\section*{Time reversal and Wigner's three cases: the $E_g$ pair of pyrite}

\subsection*{The Frobenius--Schur indicator}

Let a finite group $G$ of unitary operators commute with the Hamiltonian. States $\psi_j$ of one level carry an $n$-dimensional unitary irreducible representation (irrep), $g\psi_j=\sum_k\psi_kD_{kj}(g)$, with character $\chi$. Time reversal $\Theta$ is antiunitary and commutes with the Hamiltonian and with $G$; $\Theta^2=+1$ for integer spin and $-1$ for half-integer spin. The states $\Theta\psi_j$ thus have the same energy and carry $D^*$. Define the indicator
\begin{equation}
F=\frac{1}{|G|}\sum_g\chi(g^2)=\frac{1}{|G|}\sum_g\sum_{j,k}D_{jk}(g)D_{kj}(g).
\end{equation}
If $D^*$ is inequivalent to $D$ (a complex irrep), the orthogonality theorem gives $F=0$. Otherwise $D=UD^*U^\dagger$ with $U$ unitary. Applying this relation twice and using Schur's lemma gives $UU^*=c\,\mathbf{1}$, so $U=cU^{T}$ and $c=\pm1$. Orthogonality then gives $F=\mathrm{tr}(UU^*)/n=c$. The irrep is real for $F=+1$ and pseudoreal for $F=-1$.

\subsection*{The three cases}

The irreducible spaces spanned by $\psi_j$ and by $\Theta\psi_j$ either coincide or are independent. If they coincide, $\Theta\psi_j=\sum_k\psi_kU_{kj}$ defines such a $U$, and $\Theta^2=UU^*=F$. Hence $F\ne\Theta^2$ forces a degeneracy of $2n$. If $F=\Theta^2$, the states $\psi'_j=\sum_k(\Theta\psi_k)(U^\dagger)_{kj}$ carry $D$, and for either sign the span of $\psi_j\pm\psi'_j$ is closed under $\Theta$, so no partner is needed.

\begin{center}
\begin{tabular}{lll}
\hline
Irrep & $\Theta^2=+1$ & $\Theta^2=-1$\\
\hline
real, $F=+1$ & no extra degeneracy & doubling\\
pseudoreal, $F=-1$ & doubling & no extra degeneracy\\
complex, $F=0$ & pairing with $D^*$ & pairing with $D^*$\\
\hline
\end{tabular}
\end{center}

\subsection*{The zone centre of pyrite}

Pyrite, FeS$_2$, has space group $Pa\bar3$ (compiled, Dalton Transactions, 2019). At the zone centre lattice translations act as the identity, leaving the point group $T_h$: twelve rotations, each with or without inversion. Inversion drops out of $g^2$. The identity and the three twofold rotations square to the identity, while squaring exchanges the two classes of four threefold rotations. For single-valued irreps, therefore,
\begin{equation}
F=\frac{\chi(E)+\chi(C_3)+\chi(C_3^2)}{3}.
\end{equation}
The irreps $A_g$ and $T_g$, with characters $(1,1,1)$ and $(3,0,0)$, are real. The one-dimensional irreps ${}^1E_g$ and ${}^2E_g$ have $(1,\omega,\omega^2)$ and its conjugate, with $\omega=e^{2\pi i/3}$, so $F=0$. Time reversal joins them into the $E_g$ doublet.

In the double group, the spin-$1/2$ irrep has $\chi(g^2)=2\cos\theta$ for rotation angle $\theta$. Thus $F=(2-6-8)/12=-1$, and with $\Theta^2=-1$ it remains a doublet. Its products with ${}^1E_g$ and ${}^2E_g$ have $F=(2-6+4)/12=0$ and pair into a quartet.

\subsection*{Data and model}

An $E_g$ phonon pair ($\Theta^2=+1$) is compressed by a uniaxial stress $P$ along $[001]$. The following wavenumber shifts, counted from the zero-stress mean, are made for the exercise, so the inferred parameters describe the model and not real pyrite.

\begin{center}
\begin{tabular}{cccc}
\hline
$i$ & $P_i$ (GPa) & $\nu_-$ (cm$^{-1}$) & $\nu_+$ (cm$^{-1}$)\\
\hline
1 & 0.5 & 0.64 & 1.38\\
2 & 2.0 & 2.65 & 5.47\\
\hline
\end{tabular}
\end{center}

Each shift has an independent standard error $s=0.03$ cm$^{-1}$; the stresses and the reference are taken as error-free. We seek the strain couplings and any zero-stress splitting.

In the basis $(\psi,\Theta\psi)$, the rotation $C_3$ ($x\to y\to z\to x$) acts as $\mathrm{diag}(\omega,\omega^*)$. An off-diagonal element must therefore gain a factor $\omega^2$, as does the strain combination $\eta=\varepsilon_{zz}+\omega^2\varepsilon_{xx}+\omega\varepsilon_{yy}$ (tension positive). Shears drop out, because twofold rotations reverse them but leave both states unchanged. To first order in strain, the shifts are the eigenvalues of
\begin{equation}
H=a\,\mathrm{tr}\,\varepsilon\;\mathbf{1}+\left(\begin{array}{cc}d&b\eta\\ b^*\eta^*&-d\end{array}\right),
\end{equation}
with $a$ real and $b$ complex. Time reversal swaps the states and conjugates, which requires $d=0$. We keep a constant real $d$, which $T_h$ allows, to test the pairing.

Cubic linear elasticity gives $\mathrm{tr}\,\varepsilon=-P/(C_{11}+2C_{12})$ and $\eta=-P/(C_{11}-C_{12})$. The mean $M=(\nu_++\nu_-)/2$ and splitting $S=\nu_+-\nu_-$ obey
\begin{equation}
M=mP,\qquad S^2=q+k^2P^2,
\end{equation}
where
\begin{equation}
m=-\frac{a}{C_{11}+2C_{12}},\qquad k=\frac{2|b|}{C_{11}-C_{12}},\qquad q=4d^2.
\end{equation}
The phase of $b$ does not enter and cannot be inferred from these data.

\subsection*{Inversion and errors}

Since both lines have equal errors, $M$ and $S$ are uncorrelated, with variances $s^2/2$ and $2s^2$. Eliminating $k$ and propagating errors to first order, with $\delta(S^2)=2S\,\delta S$, gives
\begin{equation}
q=\frac{P_2^2S_1^2-P_1^2S_2^2}{P_2^2-P_1^2},\qquad
\sigma_q=\frac{2\sqrt2\,s\sqrt{P_2^4S_1^2+P_1^4S_2^2}}{P_2^2-P_1^2}.
\end{equation}
The result, $q=(0.054\pm0.069)$ cm$^{-2}$, lies within one standard error of zero, consistent with Wigner's pairing. It is independent of the elastic constants and of a common scale error in stress. At two standard errors, the zero-stress splitting is bounded by $2|d|\le\sqrt{q+2\sigma_q}=0.44$ cm$^{-1}$.

Now impose $d=0$, so that $S=kP$. With $W=P_1^2+P_2^2$, least squares gives
\begin{equation}
m=\frac{\sum_iP_iM_i}{W},\quad k=\frac{\sum_iP_iS_i}{W},\quad
\sigma_m=\frac{s}{\sqrt{2W}},\quad \sigma_k=s\sqrt{\frac{2}{W}}.
\end{equation}
In cm$^{-1}$/GPa, $m=2.03\pm0.01$ and $k=1.41\pm0.02$.

Do the data require a splitting at zero stress? The plot compares the fitted line $S=kP$ with two curves $S=\sqrt{q+k^2P^2}$: one passes through both points and starts at $2|d|=0.23$ cm$^{-1}$, the other starts at the bound of 0.44 cm$^{-1}$ and passes through the point at $P_2$. The three differ mainly below $P_1=0.5$ GPa, where there are no data, and the line required by time reversal already meets both points within their standard error $\sqrt2\,s=0.042$ cm$^{-1}$.

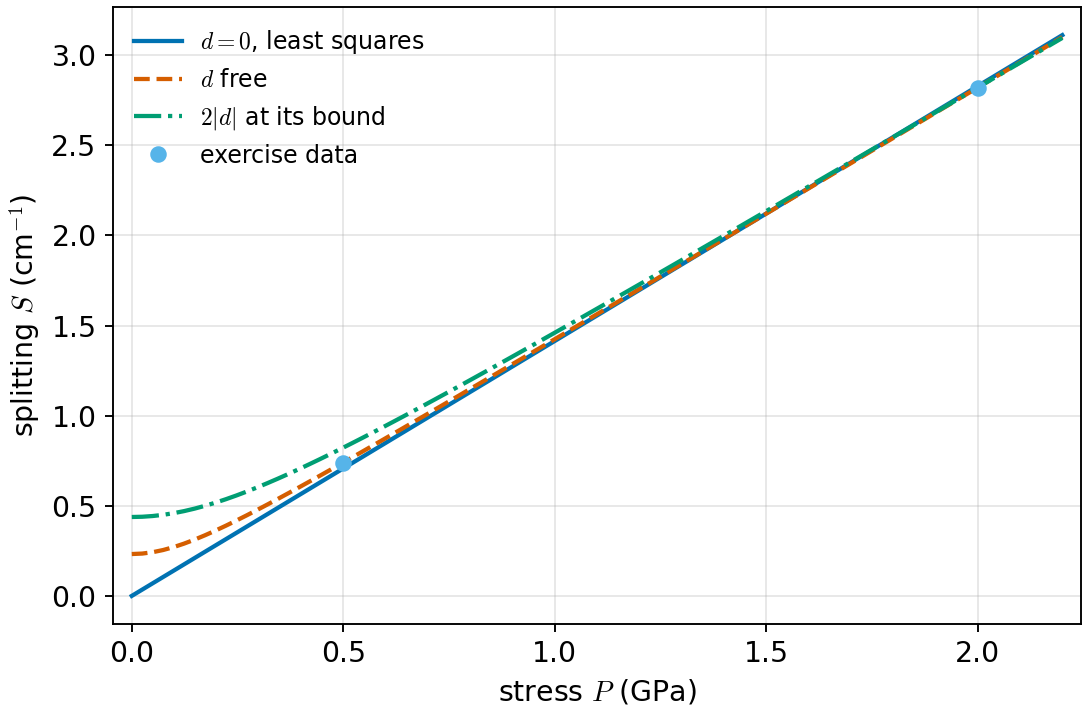

We use the compiled natural-crystal values $C_{11}=381.8$ GPa and $C_{12}=31$ GPa (\emph{Elastic Constants of Pyrite}, J.~Appl.~Phys.), each with an assumed independent relative error $r=2$\%. Logarithmic differentiation of $a=-m(C_{11}+2C_{12})$ and $|b|=k(C_{11}-C_{12})/2$ gives
\begin{equation}
\frac{\sigma_a^2}{a^2}=\frac{\sigma_m^2}{m^2}+r^2\frac{C_{11}^2+4C_{12}^2}{(C_{11}+2C_{12})^2},\qquad
\frac{\sigma_b^2}{|b|^2}=\frac{\sigma_k^2}{k^2}+r^2\frac{C_{11}^2+C_{12}^2}{(C_{11}-C_{12})^2}.
\end{equation}
The couplings are
\begin{equation}
a=(-901\pm16)\ \mathrm{cm}^{-1},\qquad
|b|=(248\pm7)\ \mathrm{cm}^{-1}.
\end{equation}
The line errors alone would contribute 5 and 4 cm$^{-1}$, respectively; the assumed elastic errors make the larger contribution to both uncertainties.